# Two-band field-emission exponent for a uniform field

## Result and conventions

An electron at the metal Fermi energy $E$ meets the surface of an n-type semiconductor at $x=0$. The conduction edge there lies $\phi$ above $E$, with $0<\phi\le E_g$, where $E_g$ is the gap. A uniform field of magnitude $F$ bends the bands downward into the semiconductor, so the depth of the electron below the conduction edge is

$$u(x)=E_c(x)-E=\phi-qFx .$$

Here $q>0$ is the elementary charge. The electron leaves the gap at $x_e=\phi/(qF)$, where $u=0$.

The transmission probability is written $T=P\,e^{-S}$. The exponent $S$ collects the part of $-\ln T$ that is proportional to $1/F$ as $F\to0$. The prefactor $P$ holds the rest. With this convention the result is

$$\boxed{S=\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar qF}\left[a-\frac{\sin 4a}{4}\right],\qquad \sin a=\sqrt{\frac{\phi}{E_g}},\quad 0<a\le\frac{\pi}{2}}$$

The mass $m$ is the effective mass at both band edges. The exponent $S$ belongs to the probability; the wave amplitude carries $S/2$.

## The two-band model

Let $M(x)=E_c(x)-E_g/2$ be the mid-gap energy. The model couples a conduction state and a valence state by a term linear in momentum $p$:

$$H=M(x)+\begin{pmatrix}E_g/2 & wp\\ wp & -E_g/2\end{pmatrix}.$$

The constant $w$ is a velocity. Without a field, the eigenvalues obey

$$(E-M)^2=\frac{E_g^2}{4}+w^2p^2 .$$

Near $p=0$ the upper branch is $E-M\simeq E_g/2+w^2p^2/E_g$. Setting the second term equal to $p^2/(2m)$ fixes the velocity:

$$w^2=\frac{E_g}{2m},\qquad mw^2=\frac{E_g}{2} .$$

The lower branch is the mirror image of the upper one, so its edge mass has the same magnitude.

Inside the gap, $E-M=E_g/2-u$ and the momentum is imaginary, $p=i\hbar\kappa$. Inserting both gives

$$\left(\frac{E_g}{2}-u\right)^2=\frac{E_g^2}{4}-\frac{E_g\hbar^2\kappa^2}{2m}
\quad\Longrightarrow\quad
\kappa(u)=\frac{\sqrt{2m}}{\hbar}\sqrt{u\left(1-\frac{u}{E_g}\right)} .$$

This is the Franz dispersion. The decay constant $\kappa$ vanishes at both band edges and is largest at mid-gap.

## Derivation 1: decay of the wave in space

**Step 1. Wave equations.** Let the two components of the wave be $\psi_1$ and $\psi_2$, and let $\hat p=-i\hbar\,d/dx$. The equation $H\psi=E\psi$ becomes

$$u\,\psi_1+w\hat p\,\psi_2=0,\qquad w\hat p\,\psi_1-(E_g-u)\,\psi_2=0 .$$

**Step 2. Separate the exponential.** Write $\psi_j=A_j\,e^{-\theta}$. Use $u$ as the variable, so that $d/dx=-qF\,d/du$, and take $\theta=\Theta(u)/(qF)$. Then $d\theta/dx=-d\Theta/du$ stays finite as $F\to0$, whereas $dA_j/dx=-qF\,dA_j/du$ is proportional to $F$. At leading order $\hat p$ therefore multiplies each component by $i\hbar\theta'$:

$$uA_1+i\hbar w\theta'A_2=0,\qquad i\hbar w\theta'A_1-(E_g-u)A_2=0 .$$

A nonzero solution requires a vanishing determinant:

$$\hbar^2w^2\theta'^2=u(E_g-u).$$

With $w^2=E_g/(2m)$ this gives $\theta'=\kappa(u)$ for the wave that decays toward the exit.

**Step 3. Check the band edge.** The ordering in step 2 fails near $u=0$, where $\kappa$ vanishes. There $E_g-u\simeq E_g$, so the second wave equation gives $\psi_2\simeq w\hat p\psi_1/E_g$. The first then becomes

$$\frac{\hbar^2q^2F^2}{2m}\frac{d^2\psi_1}{du^2}=u\,\psi_1 .$$

Put $u=u_0\zeta$ with $u_0^3=\hbar^2q^2F^2/(2m)$. The equation turns into $d^2\psi_1/d\zeta^2=\zeta\psi_1$, which contains no field. The decay across a strip $0<\zeta<\zeta_0$ of fixed $\zeta_0$ is thus independent of $F$ at leading order. The expression $2\int\kappa\,dx$ over the same strip is $\tfrac{4}{3}\zeta_0^{3/2}$, also independent of $F$. Replacing one by the other leaves the $1/F$ term of the exponent unchanged. If $\phi=E_g$, the same argument holds at the valence edge with $u$ replaced by $E_g-u$ and the components exchanged.

**Step 4. Integrate.** The amplitude falls by $\exp(-\int\kappa\,dx)$ between the interface and the exit. Squaring it gives

$$S=2\int_0^{x_e}\kappa\,dx=\frac{2}{qF}\int_0^{\phi}\kappa(u)\,du
=\frac{2\sqrt{2m}}{\hbar qF}\int_0^{\phi}\sqrt{u\left(1-\frac{u}{E_g}\right)}\,du .$$

Substitute $u=E_g\sin^2b$, so $du=2E_g\sin b\cos b\,db$. The root equals $\sqrt{E_g}\,\sin b\cos b$, and the upper limit is $b=a$:

$$\int_0^\phi\sqrt{u\left(1-\frac{u}{E_g}\right)}\,du
=2E_g^{3/2}\int_0^a\sin^2b\cos^2b\,db .$$

Since $\sin b\cos b=\tfrac{1}{2}\sin(2b)$,

$$2\int_0^a\sin^2b\cos^2b\,db=\frac{1}{2}\int_0^a\sin^{2}(2b)\,db
=\frac{1}{4}\left[a-\frac{\sin4a}{4}\right].$$

Multiplying by $2\sqrt{2m}\,E_g^{3/2}/(\hbar qF)$ gives the boxed result.

## Derivation 2: stationary path in imaginary time

This route finds a path and evaluates its action. It uses neither a wave equation nor an integral of $\kappa$ over position.

**Step 1. Lagrangian.** On the conduction branch the classical Hamiltonian is

$$H=M(x)+\sqrt{m^2w^4+w^2p^2}.$$

Hamilton's equation gives $v=\partial H/\partial p=w^2p/\sqrt{m^2w^4+w^2p^2}$. Solving for $p$ and forming $L=pv-H$ yields

$$L=-mw^2\sqrt{1-\frac{v^2}{w^2}}-M(x).$$

**Step 2. Imaginary time.** In the sum over paths at fixed energy, each path has the weight $\exp[(i/\hbar)\int(L+E)\,dt]$. Set $t=-i\tau$. Then $v^2=-(dx/d\tau)^2$, and the weight becomes $e^{-A/\hbar}$ with

$$A=\int\left[mw^2\sqrt{1+\frac{1}{w^2}\left(\frac{dx}{d\tau}\right)^2}-(E-M)\right]d\tau .$$

Let $X$ be the distance from the point where the mid-gap energy equals $E$, so that $E-M=qFX$. Let $y=w\tau$, which is also a length. With the arc length $ds=\sqrt{dX^2+dy^2}$,

$$A=mw\int ds-\frac{qF}{w}\int X\,dy .$$

On the valence branch the root in $L$ changes sign. Its path is followed with $d\tau<0$, so the first term is again $+mw\,ds$. The arc-length form therefore covers the whole gap.

**Step 3. Stationary path.** The coordinate $y$ enters $A$ through $dy$ alone, so its conjugate momentum is constant along the stationary path:

$$mw\frac{dy}{ds}-\frac{qF}{w}X=\text{constant}.$$

Fixed energy leaves the elapsed time free. The ends of the path can then slide along $y$, and stationarity requires this momentum to vanish there. The constant is zero, and

$$\frac{dy}{ds}=\frac{X}{\rho},\qquad \rho=\frac{mw^2}{qF}=\frac{E_g}{2qF}.$$

Because $(dX/ds)^2+(dy/ds)^2=1$, the path is an arc of a circle:

$$X=\rho\cos b,\qquad y=\rho\sin b,\qquad s=\rho b .$$

**Step 4. End points.** At the exit $E-M=E_g/2$, which gives $X=\rho$ and $b=0$. At the interface $E-M=E_g/2-\phi$, so

$$\cos b=1-\frac{2\phi}{E_g}=1-2\sin^2a=\cos2a .$$

The path starts at $b=-2a$ and ends at $b=0$. Along it, $X$ rises steadily from the interface to the exit. A barrier above half the gap gives $2a>\pi/2$, and the first part of the path then lies on the valence branch.

**Step 5. Action.** The arc length is $2a\rho$. The second integral is

$$\int X\,dy=\rho^2\int_{-2a}^{0}\cos^2b\,db=\rho^2\left[a+\frac{\sin4a}{4}\right].$$

From the definition of $\rho$, $qF\rho^2/w=mw\rho$. Hence

$$A=mw\rho\left[2a-a-\frac{\sin4a}{4}\right]=mw\rho\left[a-\frac{\sin4a}{4}\right].$$

The amplitude has the weight $e^{-A/\hbar}$, so the probability has the exponent $S=(2/\hbar)\,A$. The factor in front follows from $w=\sqrt{E_g/(2m)}$:

$$mw\rho=m\sqrt{\frac{E_g}{2m}}\,\frac{E_g}{2qF}=\frac{\sqrt{2m}\,E_g^{3/2}}{4qF}.$$

Multiplication by $2/\hbar$ gives the boxed result again.

## What each route assumes

Both routes share these premises:

- The field is uniform from the interface to the exit.
- The barrier has no image-force rounding.
- One conduction branch and one valence branch meet in the gap, with equal edge masses.
- The electron has no momentum parallel to the interface.
- The electron keeps its energy while it tunnels.
- Matching to the metal adds no term proportional to $1/F$ to $\ln T$.

**Derivation 1** further assumes that the wave obeys the two coupled equations with the local depth $u(x)$. It orders their terms by powers of $F$ at fixed $\phi$, $E_g$ and $m$. It selects the solution that decays toward the exit and treats the band edge by a separate scaling.

**Derivation 2** further assumes that the amplitude at fixed energy is a sum over paths, and that its leading exponent comes from the stationary path in imaginary time. It continues this path from the conduction branch to the valence branch through mid-gap. Fluctuations about the path are assigned to $P$.

## Limits and symmetry

**Shallow barrier.** For $\phi\ll E_g$, $a$ is small and $a-\tfrac{1}{4}\sin4a\simeq\tfrac{8}{3}a^3$, with $a\simeq\sqrt{\phi/E_g}$. The gap cancels:

$$S\to S_{FN}=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF}.$$

This is the Fowler–Nordheim exponent of a triangular barrier with a parabolic band.

**Full gap.** For $\phi=E_g$, $a=\pi/2$ and $\sin4a=0$:

$$S_g=\frac{\pi\sqrt{2m}\,E_g^{3/2}}{4\hbar qF}.$$

This is the exponent for tunnelling from the valence edge to the conduction edge.

**Between the limits.** The ratio $S/S_{FN}$ is the average of $\sqrt{1-u/E_g}$ over $0<u<\phi$ with weight $\sqrt u$. It falls steadily as $\phi$ grows, from unity at a shallow barrier to 0.589 at the full gap. At equal mass the parabolic formula therefore overestimates the exponent for every $\phi>0$.

**Electron and hole barriers.** Replacing $\phi$ by $E_g-\phi$ replaces $a$ by $\pi/2-a$, which gives

$$S(\phi)+S(E_g-\phi)=S_g .$$

The dispersion is symmetric about mid-gap, so $S(E_g-\phi)$ is the exponent for a hole with barrier $E_g-\phi$ in a field of the same magnitude. At $\phi=E_g/2$ each exponent is half of $S_g$.

**Sensitivity to the barrier.** Differentiating the integral of derivation 1 with respect to its upper limit gives

$$\frac{dS}{d\phi}=\frac{2\kappa(\phi)}{qF}.$$

A given small change of barrier height alters $S$ most when the Fermi level meets the interface at mid-gap.

## Worked example: a model contact on n-type silicon

Take a field of 10⁶ V/cm. The gap of the model is set to the compiled value for silicon at 300 K, 1.12 eV (Dahvyd Wing 2021). The barrier height is an assumed 0.8 eV and the edge mass an assumed 0.2 free-electron masses. Assigning this gap and mass to a single two-band branch is part of the model, so the numbers below belong to the model contact.

1. The tunnelling distance is $x_e=\phi/(qF)$, or 8 nm.
2. The angle is $a=\arcsin\sqrt{\phi/E_g}$, or 1.01 rad.
3. The bracket $a-\tfrac{1}{4}\sin4a$ is 1.20.
4. The exponent is $S$ = 16.3, so the factor $e^{-S}$ is 8.33 × 10⁻⁸.
5. The parabolic formula gives $S_{FN}$ = 21.9. Its factor $e^{-S_{FN}}$ is smaller than the two-band factor by a ratio of 259.

The same field, gap and mass with other assumed barrier heights give:

| $\phi$ (eV) | $S$, two-band | $S_{FN}$, parabolic | $S/S_{FN}$ |
|---|---|---|---|
| 0.4 | 6.84 | 7.73 | 0.885 |
| 0.6 | 11.6 | 14.2 | 0.819 |
| 0.8 | 16.3 | 21.9 | 0.746 |
| 1.0 | 20.1 | 30.5 | 0.658 |

Lowering the barrier from 0.8 eV to 0.6 eV multiplies $e^{-S}$ by 106. At 0.8 eV the local slope $dS/d\phi$ is 21.9 per eV.

The two-band exponent $S$ is compared with the parabolic exponent $S_{FN}$ as a function of barrier height, at a fixed field of 10⁶ V/cm, a gap of 1.12 eV and an edge mass of 0.2 free-electron masses. The curves merge for shallow barriers and separate as $\phi$ grows: $S_{FN}$ keeps steepening, whereas $S$ is steepest at mid-gap and flattens toward the full gap.

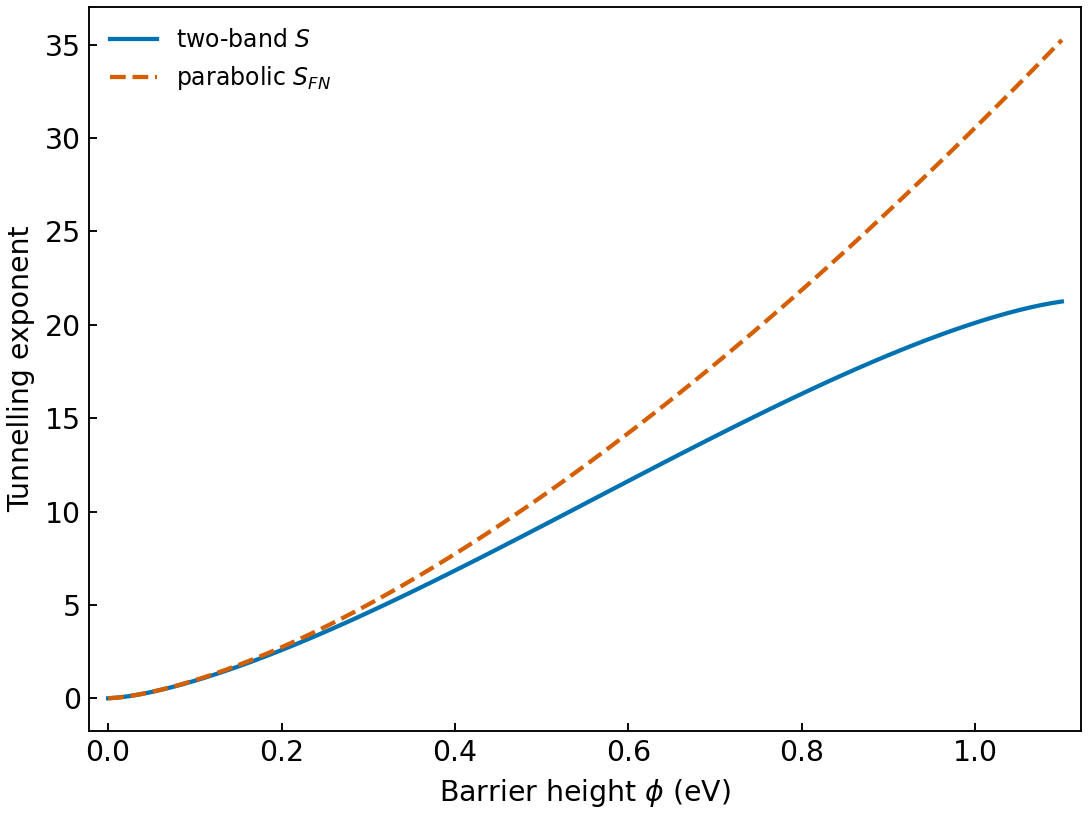

## Two problems with solutions

**Problem 1.** Which field reduces the exponent of the model contact with the 0.8 eV barrier to 10?

**Solution.** At fixed barrier, gap and mass, $S=F_0/F$ with

$$F_0=\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar q}\left[a-\frac{\sin4a}{4}\right].$$

The model gives $F_0$ = 1.63 × 10⁷ V/cm. The required field is $F_0/S$, or 1.63 × 10⁶ V/cm. The tunnelling distance at this field is 4.91 nm.

**Problem 2.** Find the exponent for holes at a contact with the complementary barrier $E_g-\phi$, at the field of the worked example.

**Solution.** The hole barrier is 0.320 eV. The full-gap exponent is $S_g$ = 21.3. Subtracting the electron exponent 16.3 leaves a hole exponent of 5.03. Inserting the hole barrier directly into the boxed formula gives 5.03, in agreement with the symmetry relation.